Dielectronic satellite against parent line in Sn²²⁺

Lecturer: Here is the problem. Ni-like Sn²²⁺ in its 3d¹⁰ ground state (J = 0, gᵢ = 1) meets Maxwellian, non-degenerate electrons at kT = 200 eV. Electron impact excites the parent level 3d⁹4p, J = 1, which decays by the 3d–4p line alone. Electron capture forms a Cu-like level 3d⁹4p nl of Sn²¹⁺ with J = 3/2, so gₛ = 2J + 1 = 4. It emits the satellite while nl looks on. The model's assumed parameters are:

capture energy Eₛ = 250 eV
autoionisation rate Aₐ = 10¹³ s⁻¹, to 3d¹⁰ alone
satellite line rate Aᵣ = 10¹² s⁻¹
total radiative rate ΣAᵣ = 1.5 × 10¹² s⁻¹, including Aᵣ
parent excitation coefficient C = 2 × 10⁻¹¹ cm³ s⁻¹ at this kT

Find the photon ratio Iₛ/Iᵣ at low density, where collisions do not disturb either excited level. Capture alone feeds the satellite level, and excitation from 3d¹⁰ alone feeds the parent level.

Student: You haven't given me a capture coefficient.

Lecturer: Aₐ fixes it. Call it K. In thermal equilibrium, capture balances its inverse:
nᵢ nₑ K = nₛ Aₐ.

Student: But this plasma isn't in equilibrium. The satellite level also radiates.

Lecturer: K depends on the ion and on the electrons' velocity distribution, not on how full the satellite level is. The electrons are Maxwellian here too, so K is the same. We need the equilibrium ratio nₛ/(nᵢnₑ). Per unit volume, the free-electron partition function, with two spin states, is
q = 2 ∫₀^∞ (4πp²/h³) exp(−p²/2mkT) dp = 2/Λ³, with Λ = h/√(2πmkT).
Measure energy from the ground-state ion plus an electron at rest, and take the two ions' masses as equal. Boltzmann weights then give
nₛ/(nᵢnₑ) = gₛ exp(−Eₛ/kT)/(gᵢq) = [gₛ/(2gᵢ)] Λ³ exp(−Eₛ/kT).
Multiplying by Aₐ gives K.

Student: Then numbers, please.

Lecturer: Λ³ = 1.17 × 10⁻²⁵ cm³ and exp(−Eₛ/kT) = 0.287, so
K = (4/2) × Λ³ × exp(−Eₛ/kT) × Aₐ = 6.71 × 10⁻¹³ cm³ s⁻¹.

Student: Surely not every capture gives a satellite photon.

Lecturer: No. The level decays at the total rate Aₐ + ΣAᵣ, so the photon yield per capture is
Y = Aᵣ/(Aₐ + ΣAᵣ) = 0.0870.
Per unit volume and time, the photon rates are
Iₛ = nᵢnₑKY and Iᵣ = nᵢnₑC.
Both densities cancel:

Iₛ/Iᵣ = [gₛ/(2gᵢ)] [h²/(2πmkT)]^(3/2) exp(−Eₛ/kT) AₐAᵣ/[C(Aₐ + ΣAᵣ)].

The units are cm³ × s⁻¹ ÷ (cm³ s⁻¹), which leaves a pure number:
Iₛ/Iᵣ = KY/C = 0.00292.
That is one satellite photon per 343 parent photons in this model.

Student: I still object. Faster autoionisation destroys the level, so it should weaken the satellite.

Lecturer: It lowers Y, but it raises K in proportion to Aₐ. Their product varies as AₐAᵣ/(Aₐ + ΣAᵣ), whose derivative with respect to Aₐ is AᵣΣAᵣ/(Aₐ + ΣAᵣ)² > 0. Double Aₐ with the other parameters fixed, and the ratio grows by a factor of 1.07.

Student: So it grows, but not twofold.

Lecturer: Right. As Aₐ → ∞ the rate factor tends to Aᵣ, and the satellite's strength is then set by its radiative rate.

Compare the full ratio Iₛ/Iᵣ with its limit for Aₐ → ∞, plotted here against Aₐ at kT = 200 eV with all the other parameters fixed. The ratio rises all the way but flattens towards the limit, and at our Aₐ = 10¹³ s⁻¹ it has already reached 87% of it.

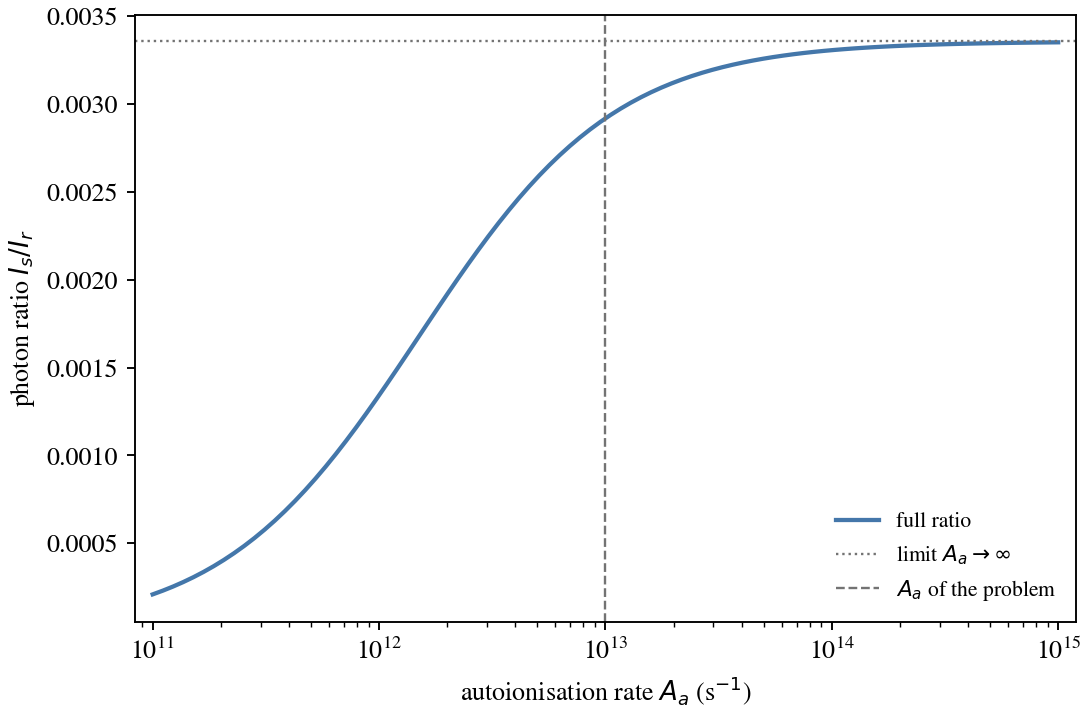

